# Heating composites under rising pressure

Two isotropic, linearly elastic phases are perfectly bonded and initially free of stress. Their parameters are round model values and represent no particular material. The figure shows coated spheres, solved exactly, and a random periodic cell, solved numerically. In panel (b), follow the grey line between the black triangles, which mark the pure phases.

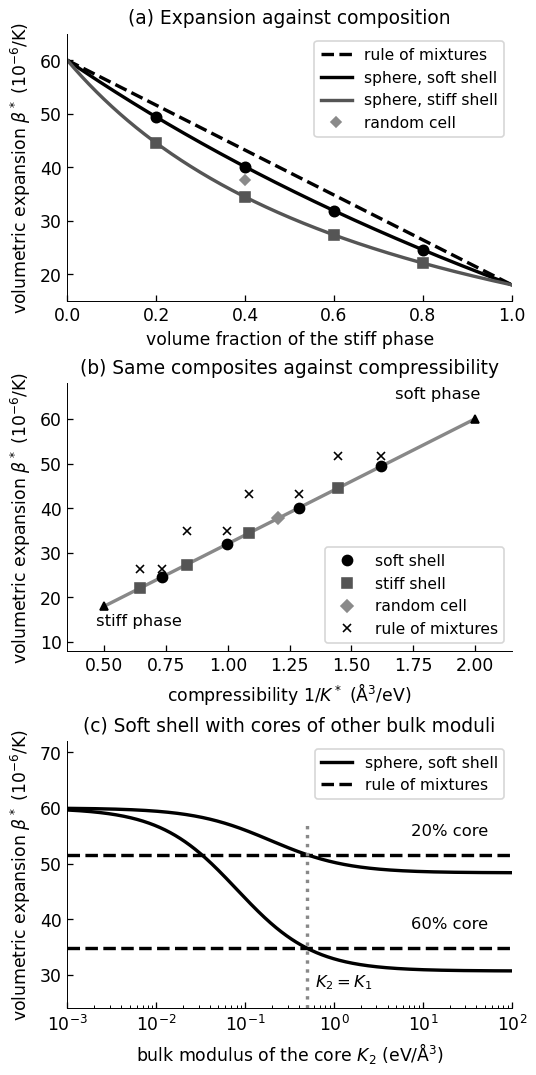

Now the composites are heated while the external pressure rises in proportion to temperature. At what rate, in $10^{-6}$ eV/Å$^3$ per kelvin, do all of them undergo the same relative volume change, whatever their fractions and geometry?

- **A.** 28
- **B.** 30
- **C.** 32
- **D.** 36

**Answer: A.**

With $K^*$ the bulk modulus of the composite, $\beta^*$ its volumetric expansion and $q$ the pressure rise per kelvin, the volume change per kelvin is $\beta^*-q/K^*$. Pressure thus subtracts a term proportional to the horizontal coordinate in (b). The result is the same for every point on the line only if $q$ equals its slope: the rise between the triangles divided by their separation of 1.5 Å$^3$/eV.

At this rate, both phases would dilate equally even if separated. Bonding then adds no mismatch stress, so the arrangement drops out. What remains is the line's intercept at zero compressibility, $4\times10^{-6}$ per kelvin: every composite still grows, and by the same amount.

**Why the others fail.** Each is a point's height divided by its compressibility, the rate that holds one particular volume constant.

- **B** does this for the pure soft phase; the stiff phase still expands.
- **C** does it for the soft-shell composite whose black circle lies near 1 Å$^3$/eV. Points to its left expand, and points to its right shrink.
- **D** does it for the pure stiff phase; every composite containing the soft phase shrinks.